EXERGY OF DATA-CENTRE WASTE HEAT IN A COOLANT STREAM

Conventions
• A liquid coolant enters at the supply temperature Ts and leaves at the return temperature Tr. All temperatures are absolute.
• The liquid is incompressible, its pressure is constant, and its specific heat c is constant. With mass flow m, the heat capacity rate is C = m c, in W/K.
• Changes of kinetic and potential energy and all pump work are set to zero.
• Q, W, E and S denote rates of heat, work, exergy and entropy. Q > 0 is heat given up by the stream.
• The surroundings are a reservoir at constant T0, with T0 ≤ Tr < Ts.
• The exergy E of the heat is the largest work rate obtainable while the stream cools from Ts to Tr and the surroundings are the one other heat partner. The exergy fraction is φ = E/Q.

PROBLEM 1. Heat and entropy leaving the stream

Find the heat rate Q and the entropy rate S that the stream gives up between Ts and Tr. Bracket S by Q/Ts and Q/Tr.

Solution
At constant pressure the enthalpy per mass changes by dh = c dT, and the entropy per mass by ds = c dT/T. Multiply by m and integrate from Tr to Ts:

Q = C (Ts − Tr)
S = C ∫ dT/T = C ln(Ts/Tr)

Inside the interval 1/Ts < 1/T < 1/Tr. Multiplying by C and integrating gives

Q/Ts < S < Q/Tr.

The stream thus gives up more entropy per unit of heat than a reservoir at Ts, and less than a reservoir at Tr.

PROBLEM 2. The largest work

A device in steady state takes Q from the stream, rejects Q0 to the surroundings and delivers work W. Find the upper limit of W, show how it is approached, and write down φ.

Solution
Energy balance: W = Q − Q0.
Entropy balance: Q0/T0 = S + σ, where σ ≥ 0 is the entropy generation rate.
Eliminate Q0:

W = Q − T0 S − T0 σ.

The largest value belongs to σ = 0:

E = C [(Ts − Tr) − T0 ln(Ts/Tr)]

φ = 1 − T0 ln(Ts/Tr)/(Ts − Tr)

The term T0 σ is the work lost through irreversibility, that is, the exergy destroyed.

The limit is approached by a ladder of Carnot engines along the stream. The engine at local temperature T receives C dT and delivers (1 − T0/T) C dT. The sum over the ladder is

∫ C (1 − T0/T) dT = C [(Ts − Tr) − T0 ln(Ts/Tr)],

with limits Tr and Ts. It equals E, so the bound from the balances is the least upper bound.

PROBLEM 3. One temperature for the whole stream

(a) Write φ in Carnot form, 1 − T0/Te.
(b) Compare Te with the arithmetic mean Tm = (Ts + Tr)/2.
(c) Bound the error of φ ≈ 1 − T0/Tm.

Solution
(a) Comparison with Problem 2 gives the entropic mean temperature

Te = (Ts − Tr)/ln(Ts/Tr) = Q/S.

By the bracket of Problem 1, Tr < Te < Ts. Its reciprocal 1/Te is the average of 1/T over the interval from Tr to Ts.

(b) Let x = (Ts − Tr)/(2Tm), so that Ts = Tm(1 + x), Tr = Tm(1 − x) and 0 < x < 1. Then

ln(Ts/Tr) = ln[(1 + x)/(1 − x)] = 2 artanh x
1/Te = (1/Tm) (artanh x)/x = (1/Tm)(1 + x²/3 + x⁴/5 + …)

Every term after the first is positive, hence Te < Tm. The arithmetic mean overstates the exergy fraction.

(c) The overstatement is

δ = (1 − T0/Tm) − φ = (T0/Tm)(x²/3 + x⁴/5 + …).

Its leading term is T0 (Ts − Tr)²/(12 Tm³), of second order in the drop.

For a bound, replace each denominator 3, 5, 7, … by 3 and sum the geometric series:

δ ≤ (T0/Tm) x²/[3(1 − x²)].

What matters is δ relative to 1 − T0/Tm, which is itself small when the stream is barely warmer than the surroundings. From T0 ≤ Tr follow T0/Tm ≤ 1 − x and 1 − T0/Tm ≥ x. Therefore

δ/(1 − T0/Tm) ≤ (1 − x) x²/[3x(1 − x²)] = x/[3(1 + x)] < x/3.

So for T0 ≤ Tr the relative overstatement stays below (Ts − Tr)/(6Tm), and the short form 1 − T0/Tm is justified for a drop small against Tm.

PROBLEM 4. How far should the stream be cooled?

Hold Ts, T0 and C fixed and vary Tr.
(a) How does φ respond?
(b) How does E respond?
(c) Tabulate both for Ts = 343 K and T0 = 303 K.

Solution
(a) Differentiate 1/Te = ln(Ts/Tr)/(Ts − Tr):

d(1/Te)/dTr = (1/Te − 1/Tr)/(Ts − Tr) < 0, because Te > Tr.

A warmer return raises Te and with it φ. For Tr → Ts the fraction tends to 1 − T0/Ts.

(b) From Problem 2,

dE/dTr = −C (1 − T0/Tr).

This is negative for Tr > T0 and zero at Tr = T0. Deeper cooling therefore yields more exergy until the stream reaches the surroundings:

Emax = C [(Ts − T0) − T0 ln(Ts/T0)].

Each further kelvin of cooling adds the same heat C · 1 K but less exergy than the kelvin before. The total grows while the fraction falls.

Tr is varied at fixed Ts = 343 K, T0 = 303 K and C, and the curves show E relative to Emax and φ relative to its limit 1 − T0/Ts. As Tr is lowered towards T0, the exergy rises ever more slowly to its maximum, while the fraction falls to 0.52 of its limit.

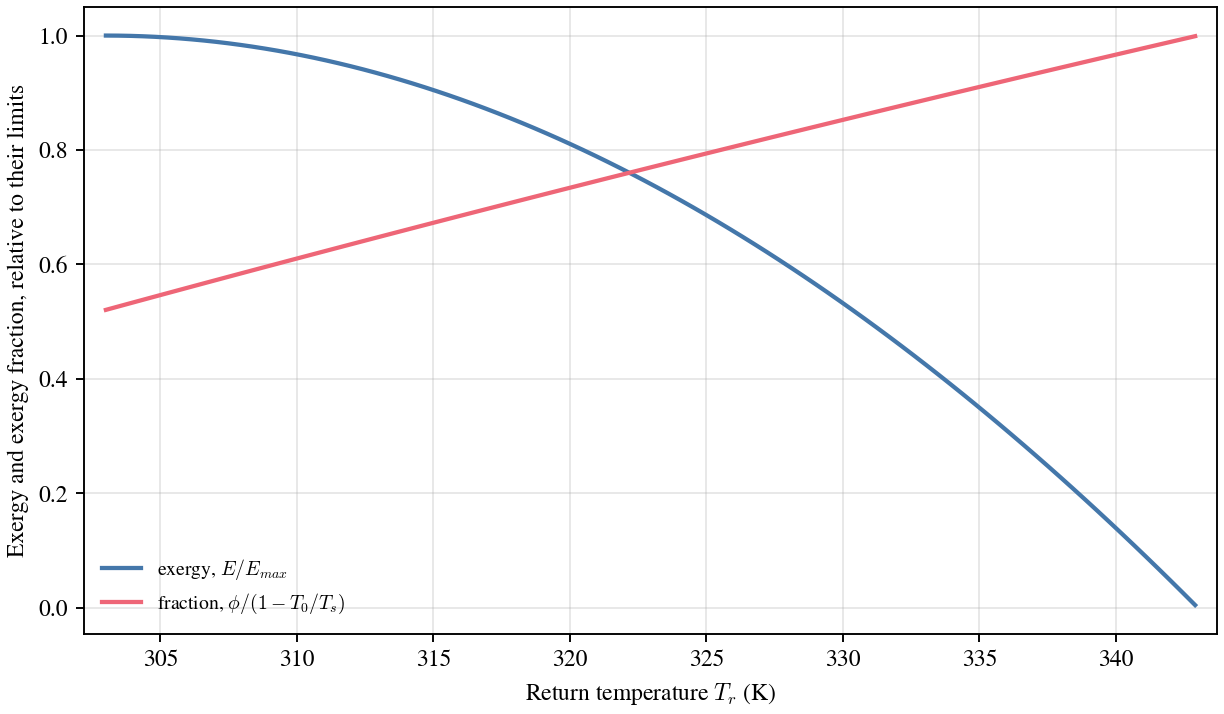

(c) Division by C leaves temperatures, so no property of the liquid is needed.

Tr in K | Q/C in K | φ | E/C in K
333 | 10 | 0.103 | 1.03
323 | 20 | 0.0898 | 1.80
313 | 30 | 0.0756 | 2.27
303 | 40 | 0.0607 | 2.43

If instead the heat load Q and Ts are fixed, C = Q/(Ts − Tr) must rise with Tr. Since E = φ Q, the warm return with the large flow then carries more exergy, as long as pump work is left out of the account.

PROBLEM 5. From the chip to the coolant

Chips at uniform temperature Tj ≥ Ts convert electric power P into heat in steady state. All of it enters the coolant and warms it from Tr to Ts, so P = Q. Split the electric power into exergy destroyed in the chips, exergy destroyed between chip and coolant, and exergy carried by the coolant.

Solution
Electric power is work, so its exergy is P = Q. Heat leaving a body at Tj has the exergy Q(1 − T0/Tj), by the balances of Problem 2 with S = Q/Tj. The chips therefore destroy

D1 = Q T0/Tj.

On the way to the coolant the entropy rate grows from Q/Tj to Q/Te. Multiply the growth by T0:

D2 = Q T0 (1/Te − 1/Tj).

D2 > 0, because Te < Ts ≤ Tj. The coolant carries φ Q = Q(1 − T0/Te). The three parts add up:

D1 + D2 + φ Q = Q.

At fixed Tj and T0, D1 is fixed for a given power. A lower thermal resistance between chip and coolant, used to raise the coolant temperatures towards Tj, reduces D2 and raises φ Q by the same amount.

PROBLEM 6. A swinging return temperature

A chiller that works in batches can return the stream at a temperature that varies over its cycle. Let the return be at Tr + a during half of each cycle and at Tr − a during the other half, with C and Ts constant, T0 ≤ Tr − a and Tr + a < Ts. Compare the cycle-averaged exergy with that of a steady return at Tr.

Solution
The average heat is C(Ts − Tr) in both cases. The average exergy differs through the logarithm:

average of ln(return temperature) = ½ ln[(Tr + a)(Tr − a)] = ½ ln(Tr² − a²).

The steady return has ln Tr in its place. The shortfall of the swinging case is

D3 = (C T0/2) ln[Tr²/(Tr² − a²)] > 0,

with leading term C T0 a²/(2Tr²) for small a.

The shortfall has a place. Let the return water enter an adiabatic buffer tank that delivers a steady outflow at the mean temperature Tr. Mixing generates entropy at the average rate

C [ln Tr − ½ ln(Tr² − a²)],

and T0 times this rate is D3. The exergy that the chiller did not receive is destroyed in the tank.

For any other periodic swing the sign is the same: E as a function of the return temperature has the second derivative −C T0/Tr² < 0, so by Jensen's inequality the average of E lies below E at the average return temperature.

PROBLEM 7. Exergy as the limit of a heat-driven chiller

A chiller receives Q from the hot stream and no work. It cools a second stream of constant heat capacity rate from Ta to Tb, with Tb < Ta < T0, and takes the heat Qc from it. It rejects Q + Qc to the surroundings. Find the limit of the coefficient of performance COP = Qc/Q, and the exergy efficiency. All rates are averages over whole cycles, so that the stores inside the chiller return to their initial state.

Solution
The chilled stream has its own entropic mean temperature,

Tk = (Ta − Tb)/ln(Ta/Tb),

and gives up entropy at the rate Qc/Tk. Entropy balance of the chiller:

(Q + Qc)/T0 = Q/Te + Qc/Tk + σ, σ ≥ 0.

Multiply by T0 and collect terms:

Qc (T0/Tk − 1) = Q (1 − T0/Te) − T0 σ = φ Q − T0 σ.

With σ = 0,

COPmax = φ/(T0/Tk − 1) = Tk (Te − T0)/[Te (T0 − Tk)].

The left side of the balance also has a meaning of its own. A refrigerator driven by work W obeys (W + Qc)/T0 ≥ Qc/Tk, hence W ≥ Qc(T0/Tk − 1). So

Ec = Qc (T0/Tk − 1)

is the least work that would provide the same cooling. The exergy efficiency is

η = Ec/(φ Q) = COP/COPmax,

and the chiller destroys D4 = φ Q − Ec = T0 σ.

Warmer surroundings act twice on the limit: they reduce Te − T0 and enlarge T0 − Tk.

PROBLEM 8. Water at 343 K driving an adsorption chiller

Chips at 358 K heat a water loop. The water reaches an adsorption chiller at 343 K and leaves it at 333 K, with a flow of 2 kg/s. The surroundings are at 303 K. The chiller cools a second stream from 291 K to 285 K. For the model, the specific heat of the water is assumed to be 4200 J/(kg K), and the chiller's COP is assumed to be 0.5.

(a) Find the heat, its exergy and the exergy fraction.
(b) Test the short form, and the form with Ts in place of Te.
(c) Find the limit of the COP and the exergy efficiency.
(d) Draw up the exergy account of the chips' electric power.
(e) Find the effect of surroundings 1 K warmer, and of a return that swings by ±4 K.

Solution
(a) Problem 1 gives

C = 8.40 kW/K
Q = 84.0 kW
S = 248.5 W/K

The entropic mean temperature is Te = Q/S = 337.98 K. Then

φ = 1 − T0/Te = 0.10348
E = φ Q = 8.69 kW

The fraction depends on the three temperatures alone. Q, S and E scale with the assumed specific heat.

(b) The arithmetic mean is Tm = 338 K, and the short form gives

1 − T0/Tm = 0.10355.

It exceeds φ by 0.063 % of φ. The bound of Problem 3, stated relative to the short form, is 0.49 %.

The supply temperature in place of Te gives 1 − T0/Ts = 0.1166, which exceeds φ by 12.7 % of φ. The short form is the closer of the two.

(c) The chilled stream has Tk = 287.99 K. Each watt of cooling carries an exergy of T0/Tk − 1 = 0.0521 W. Hence

COPmax = φ/(T0/Tk − 1) = 1.99.

With the assumed COP the model chiller provides Qc = 42.0 kW of cooling and rejects Q + Qc = 126 kW. Its exergy efficiency is

η = COP/COPmax = 25.2 %.

(d) The chips' electric power equals Q by Problem 5. It divides as follows.

Item | kW | % of electric power
Destroyed in the chips, D1 | 71.1 | 84.6
Destroyed between chip and water, D2 | 4.21 | 5.01
Destroyed in the chiller, D4 | 6.50 | 7.74
Delivered as exergy of cooling, Ec | 2.19 | 2.61

The items add up to Q. The largest is the conversion of electric power into heat at chip temperature. The chiller works on the part φ Q that is left after D1 and D2.

(e) At fixed Ts and Tr, φ is linear in T0 with slope −1/Te. Surroundings 1 K warmer lower φ by the relative amount 1 K/(Te − T0), here 2.86 %. The COP limit falls from 1.99 to 1.81, a larger relative change, because the chiller must also lift the cooling load to a warmer sink.

The swing of the return lowers the exergy received by the chiller by

D3 = 184 W, or 2.1 % of E,

at unchanged average heat. The COP limit falls in the same proportion, to 1.94.

Result: under the stated premises the waste heat of the stream has the exergy fraction

φ = 1 − T0 ln(Ts/Tr)/(Ts − Tr),

which for water cooled from 343 K to 333 K in surroundings at 303 K is 10.3 %.